Hi Nasrin,

Yes, you can skip the two-dimensional run for the 10 µm GaAs rib. Your tolerance was $10^{-3}$ in $\beta^2/k^2$ for the fundamental scalar mode ($\beta$ is the propagation constant, $k=4.05$ µm⁻¹ the vacuum wavenumber). The effective-index value can only be too high, and a trial field gives a floor beneath the true value. The solid blue line in (c) is the distance between the two, so it caps your error. Check where it passes $10^{-3}$: your rib is on the safe side.

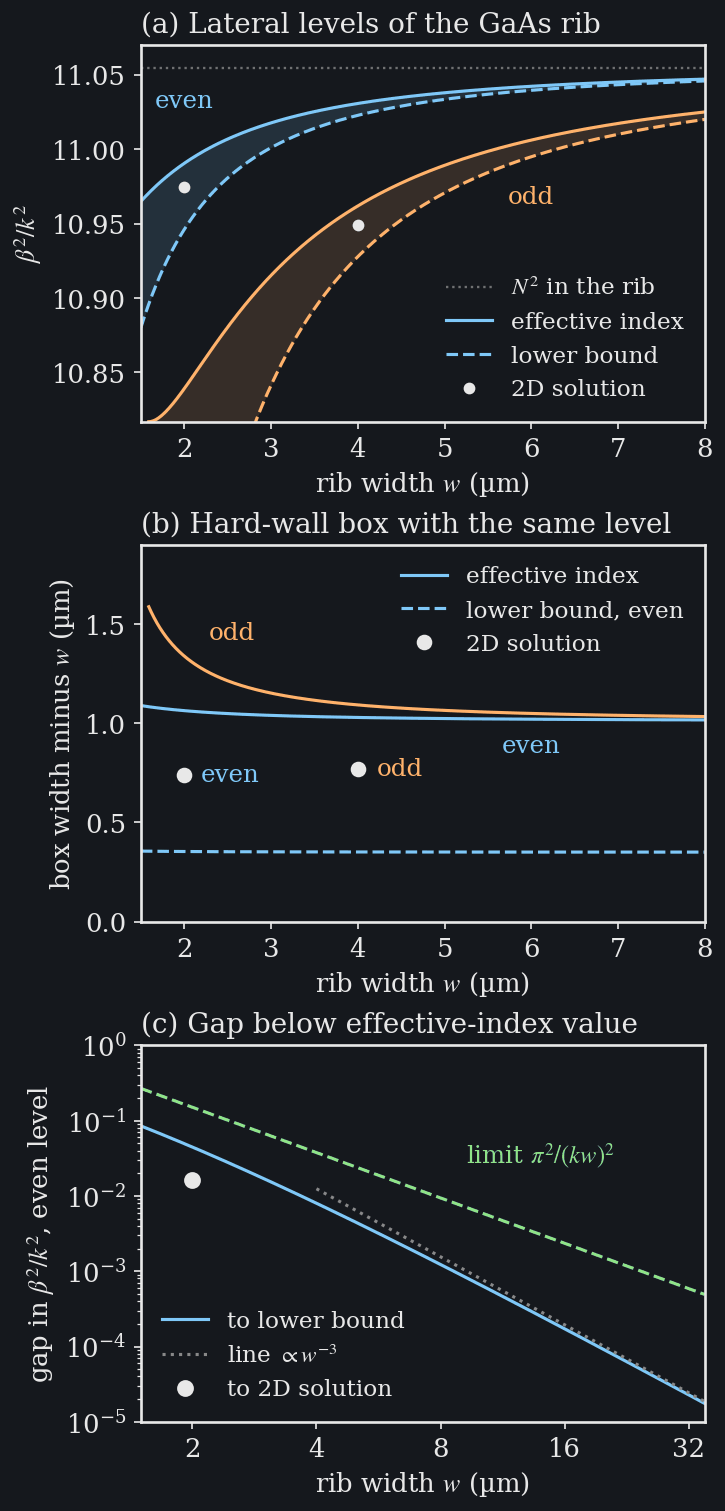

The dashed green limit alone would have sent you to the solver, since it falls only as $w^{-2}$. Panel (b) shows why the cap falls faster. Each estimate acts like a hard-walled box slightly wider than the rib, and for the even mode the extra width $d$ hardly changes with $w$. The level therefore lies $\pi^2/[k^2(w+d)^2]$ below the rib's $N^2$, the value for unlimited width. Subtract the two estimates and the $w^{-2}$ parts cancel, leaving for wide ribs

$$\text{gap}\approx\frac{2\pi^2\,\Delta d}{k^2w^3}\approx\frac{1.2\,\Delta d}{w^3}\quad(\text{lengths in µm}).$$

Read $\Delta d$ as the height between the solid and dashed blue lines in (b). Put in $w=10$ and you should land on the grey dotted line in (c), slightly above the solid one.

You can use the same rule for the lowest odd mode, which you may need next. It fits two half-waves into the box instead of one, so its depth below $N^2$, and with it the gap, is four times larger at the same wide $w$. At 10 µm that breaks your tolerance. To win back the factor of four, widen the rib by $4^{1/3}\approx1.6$ from the width at which the formula gives $10^{-3}$ for the even mode. That comes to about 15 µm.

All this covers the scalar equation only; polarization shifts need their own check.

Best,
Tomasz